# Gauge covariance of the electron-phonon vertex, worked out for a vacancy doublet

Two calculations of the same electron-phonon coupling can return different tables of matrix elements, because the basis inside a degenerate multiplet is free. The problems below derive how the vertex changes with that basis, which combinations stay fixed, and what they give for a threefold-symmetric vacancy in a two-dimensional channel.

**Conventions.** The crystal has $N$ cells with periodic boundary conditions. The coupling linear in the displacements is

$$H_{ep}=\frac{1}{\sqrt N}\sum_{q\nu}\Delta_{q\nu}B_{q\nu},\qquad B_{q\nu}=b_{q\nu}+b^\dagger_{-q\nu},$$

where $\Delta_{q\nu}$ acts on the electron and raises its crystal momentum by $q$. The vertex is

$$g_{mn\nu}(k,q)=\langle\psi_{m,k+q}|\Delta_{q\nu}|\psi_{nk}\rangle .$$

For fixed $\nu$ it is a matrix $g_\nu(k,q)$ with row index $m$ and column index $n$. A dagger acts on the electron indices. Indices run over complete degenerate multiplets.

## Problem 1: How the vertex transforms

New electron states and phonon eigenvectors are chosen inside each multiplet:

$$|\psi'_{nk}\rangle=\sum_{n'}|\psi_{n'k}\rangle U_{n'n}(k),\qquad e'_{\nu}(q)=\sum_{\nu'}e_{\nu'}(q)W_{\nu'\nu}(q),$$

with $U$ and $W$ unitary. Find the new vertex.

**Solution.** The operator $\Delta_{q\nu}$ is linear in the eigenvector $e_\nu(q)$, so $\Delta'_{q\nu}=\sum_{\nu'}\Delta_{q\nu'}W_{\nu'\nu}(q)$. The ket contributes $U(k)$ on the right, and the bra contributes $U^\dagger(k+q)$ on the left:

$$g'_\nu(k,q)=\sum_{\nu'}U^\dagger(k+q)\,g_{\nu'}(k,q)\,U(k)\,W_{\nu'\nu}(q).$$

The Hamiltonian itself is unchanged. The phonon operators transform as $b'_{q\nu}=\sum_{\nu'}W^*_{\nu'\nu}(q)b_{q\nu'}$. With $W(-q)=W^*(q)$, the combination $B_{q\nu}$ transforms in the same way, and $\sum_\nu\Delta'_{q\nu}B'_{q\nu}=\sum_\nu\Delta_{q\nu}B_{q\nu}$ follows from $WW^\dagger=1$.

The vertex is therefore covariant: its entries change, but by a known rule.

## Problem 2: Which combinations stay fixed?

Show that the summed square

$$I_2(k,q)=\sum_\nu\mathrm{Tr}\left[g_\nu^\dagger(k,q)\,g_\nu(k,q)\right]=\sum_{mn\nu}|g_{mn\nu}(k,q)|^2$$

is invariant. Then do the same for the crossed loop

$$I_\times=\sum_{\nu\mu}\mathrm{Tr}\left[g_\mu^\dagger(k,q')\,g_\nu^\dagger(k+q',q)\,g_\mu(k+q,q')\,g_\nu(k,q)\right].$$

**Solution.** In $I_2$ the factors $U(k+q)U^\dagger(k+q)$ meet between the two vertices and give 1. The outer factors $U^\dagger(k)$ and $U(k)$ cancel by the cyclic property of the trace. The phonon factors give

$$\sum_\nu W^*_{\nu''\nu}(q)W_{\nu'\nu}(q)=\delta_{\nu'\nu''},$$

so $I_2'=I_2$.

In $I_\times$, read from right to left, the electron passes through

$$k\to k+q\to k+q+q'\to k+q'\to k.$$

At each of these four momenta a $U$ meets its own inverse. The index $\nu$ occurs once with $W(q)$ and once with $W^*(q)$. The index $\mu$ does the same with $W(q')$. Everything cancels, and $I_\times'=I_\times$.

Two conditions make this work: the electron path closes, with the states at each momentum summed over their multiplet, and each phonon index is paired with its conjugate and summed over its multiplet. A single $|g_{mn\nu}|^2$ lacks these sums and can change with the basis, as the table in Problem 5 shows.

## Problem 3: Closing a loop through umklapp

Let $k+q=\ell+G$, with $G$ a reciprocal lattice vector and $\ell$ in the chosen zone. What must be known about the states at $\ell+G$ and $\ell$? Test the answer on a ring of three sites $j=0,1,2$ with unit spacing, where $\kappa=2\pi/3$ and $G=2\pi$.

**Solution.** The momenta $\ell+G$ and $\ell$ label the same multiplet, so their bases differ by a unitary sewing matrix:

$$|\psi_{n,\ell+G}\rangle=\sum_m|\psi_{m\ell}\rangle S_{mn}(\ell).$$

The periodic gauge sets $S=1$, that is $\psi_{\ell+G}=\psi_\ell$. With $\psi_k=e^{ik\cdot r}u_k$ this reads

$$u_{k+G}(r)=e^{-iG\cdot r}u_k(r).$$

In another gauge the loop is still well defined, provided that $S$ is inserted where the path jumps from $\ell+G$ to $\ell$. The sum $I_2$ needs no such factor, since $S$ cancels against $S^\dagger$.

For the ring, take $\langle j|\psi_k\rangle=e^{ik(j+\tau)}/\sqrt3$ with a real offset $\tau$, and the phonon factor $D_\kappa=\sum_j e^{i\kappa j}|j\rangle\langle j|$. Each step gives

$$\langle\psi_{k+\kappa}|D_\kappa|\psi_k\rangle=e^{-i\kappa\tau}.$$

Three steps lead from $k=0$ to $k=3\kappa=2\pi$, and their product is $e^{-2\pi i\tau}$. This depends on the gauge parameter $\tau$. The sewing factor is $\langle\psi_0|\psi_{2\pi}\rangle=e^{2\pi i\tau}$, and with it the loop equals 1.

The phonon basis was held fixed here. A phase $e^{i\chi}$ on the phonon eigenvector would multiply the three-step loop by $e^{3i\chi}$, because its phonon indices are not paired.

## Problem 4: The vacancy doublet

A vacancy in a two-dimensional channel is modelled by three equivalent orbitals on the corners of a triangle, which form the ring of Problem 3. The hopping energy between neighbours is $-t$, with $t>0$. A local coordinate $x_j$ shifts the orbital energy at site $j$ by $Fx_j$. Find the electronic doublet $E$, the vibrational doublet $e$ and the vertices between them.

**Solution.** In the periodic gauge, $\langle j|k\rangle=e^{ikj}/\sqrt3$ with $k=0,\pm\kappa$. The energies $-2t\cos k$ are $-2t$ for $k=0$ and $+t$ for the pair $|\pm\rangle=|\pm\kappa\rangle$. This pair is the doublet $E$.

The vibrations with $q=\pm\kappa$ form the doublet $e$, with common frequency $\omega$. For a mass $M$ of each local coordinate, the part of the coupling that belongs to this pair is

$$H_{ep}=\frac{g_0}{\sqrt3}\sum_{q=\pm\kappa}\sum_j e^{iqj}|j\rangle\langle j|\,B_q,\qquad g_0=F\sqrt{\frac{\hbar}{2M\omega}} .$$

Let $G_\nu$ be the vertex matrix within $E$, including the factor $1/\sqrt3$. The mode $q=+\kappa$ takes $|+\rangle$ to $2\kappa=-\kappa+2\pi$, which is $|-\rangle$. This is an umklapp step. The mode $q=-\kappa$ does the reverse:

$$G_+=\frac{g_0}{\sqrt3}|-\rangle\langle+|,\qquad G_-=\frac{g_0}{\sqrt3}|+\rangle\langle-| .$$

The remaining elements within the doublet vanish, because their site sums contain $\sum_j e^{\pm i\kappa j}=0$.

Now change to real modes. In the order $(+,-)$ for rows and $(1,2)$ for columns,

$$W=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\1&-i\end{pmatrix},\qquad G_1=\gamma\sigma_x,\quad G_2=\gamma\sigma_y,\qquad \gamma=\frac{g_0}{\sqrt6}.$$

Here $\sigma_{x,y,z}$ are the Pauli matrices. Next change to the real orbitals $\sqrt{2/3}\cos\kappa j$ and $\sqrt{2/3}\sin\kappa j$:

$$U=\frac{1}{\sqrt2}\begin{pmatrix}1&-i\\1&i\end{pmatrix},\qquad U^\dagger G_1U=\gamma\sigma_z,\quad U^\dagger G_2U=\gamma\sigma_x .$$

These are three descriptions of one coupling.

## Problem 5: Invariants and the Jahn-Teller energy

For the vacancy model, take an assumed coupling $g_0$ of 100 meV and an assumed vibrational quantum $\hbar\omega$ of 40 meV. One electron occupies the doublet, and the model keeps the coupling within $E$. Compare the three descriptions. Then find the lowering of the adiabatic energy, with the vibrational coordinates treated as static.

**Solution.** All states involved lie in one multiplet, so the transformation law holds with the same $U$ on both sides. The invariant is

$$I_2=\sum_\nu\mathrm{Tr}\,G_\nu^\dagger G_\nu=4\gamma^2=\frac{2g_0^2}{3}.$$

The table lists two entries of the first vertex matrix ($G_+$ or $G_1$) and the invariant.

| Electron basis | Phonon basis | First diagonal entry, modulus (meV) | Lower left entry, modulus (meV) | $I_2$ (meV²) |
|---|---|---|---|---|
| $\pm\kappa$ | $\pm\kappa$ | 0 | 57.7 | 6670 |
| $\pm\kappa$ | real | 0 | 40.8 | 6670 |
| real | real | 40.8 | 0 | 6670 |

The entries depend on the basis, and $I_2$ does not.

For the energy, use the real bases and the static coordinates $X_\nu=b_\nu+b_\nu^\dagger$. The elastic energy is $\hbar\omega(X_1^2+X_2^2)/4$. Relative to the undistorted doublet,

$$H=\gamma(\sigma_zX_1+\sigma_xX_2)+\frac{\hbar\omega}{4}(X_1^2+X_2^2).$$

With $\rho^2=X_1^2+X_2^2$, the matrix part has eigenvalues $\pm\gamma\rho$. The lower surface is

$$E_-(\rho)=-\gamma\rho+\frac{\hbar\omega}{4}\rho^2 .$$

Setting its derivative to zero gives $\rho_0=2\gamma/\hbar\omega$, and the lowering is

$$E_{JT}=-E_-(\rho_0)=\frac{\gamma^2}{\hbar\omega}=\frac{I_2}{4\hbar\omega}.$$

For the assumed parameters, $\rho_0$ is 2.04 and $E_{JT}$ is 41.7 meV. Since $E_{JT}$ is written through $I_2$ and $\hbar\omega$, each row of the table yields the same energy.

**What the crossed loop adds.** Compare a second model with $G_1=G_2=\gamma\sigma_z$. It has the same $I_2=4\gamma^2$. Its lower surface is

$$-\gamma|X_1+X_2|+\frac{\hbar\omega}{4}(X_1^2+X_2^2).$$

For a fixed sum $X_1+X_2$ the elastic energy is least at $X_1=X_2$. Minimising along that line gives a lowering of $2\gamma^2/\hbar\omega$, or 83.3 meV, twice that of the vacancy model.

The distortion $\rho$ is varied in the figure, which shows the lower surfaces of both models for $g_0$ = 100 meV and $\hbar\omega$ = 40 meV, the second along $X_1=X_2>0$. Both curves start from zero and have the same $I_2$, but the second model has the deeper minimum, and it lies at a larger distortion.

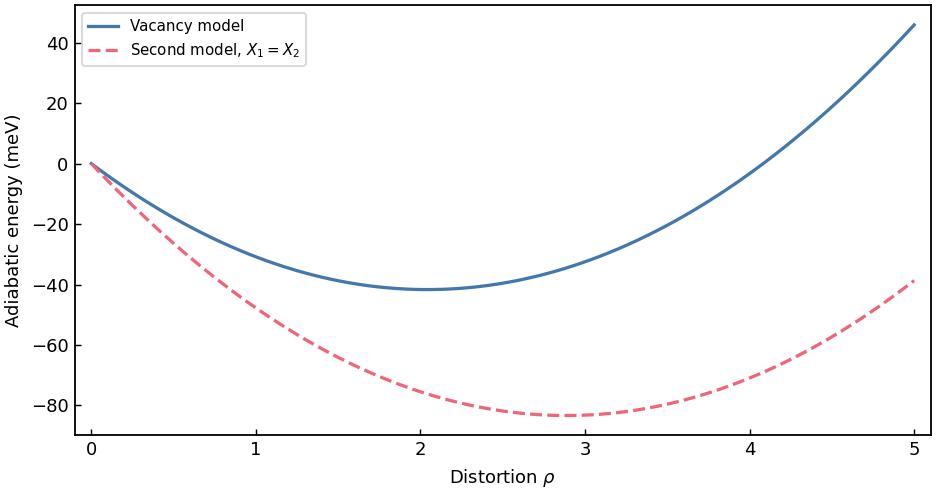

So $I_2$ alone does not fix the energy. The crossed loop separates the two cases:

$$I_\times=\sum_{\nu\mu}\mathrm{Tr}\left[G_\mu^\dagger G_\nu^\dagger G_\mu G_\nu\right].$$

For the vacancy, the two terms with $\nu=\mu$ contribute $+2\gamma^4$ each. The two with $\nu\ne\mu$ contribute $-2\gamma^4$ each, because $\sigma_z$ and $\sigma_x$ anticommute. Hence $I_\times=0$. In the second model the matrices commute, all four terms are $+2\gamma^4$, and $I_\times=8\gamma^4$.

Two vertex tables with equal $I_2$ but different $I_\times$ therefore cannot be related by a change of basis. They describe different couplings.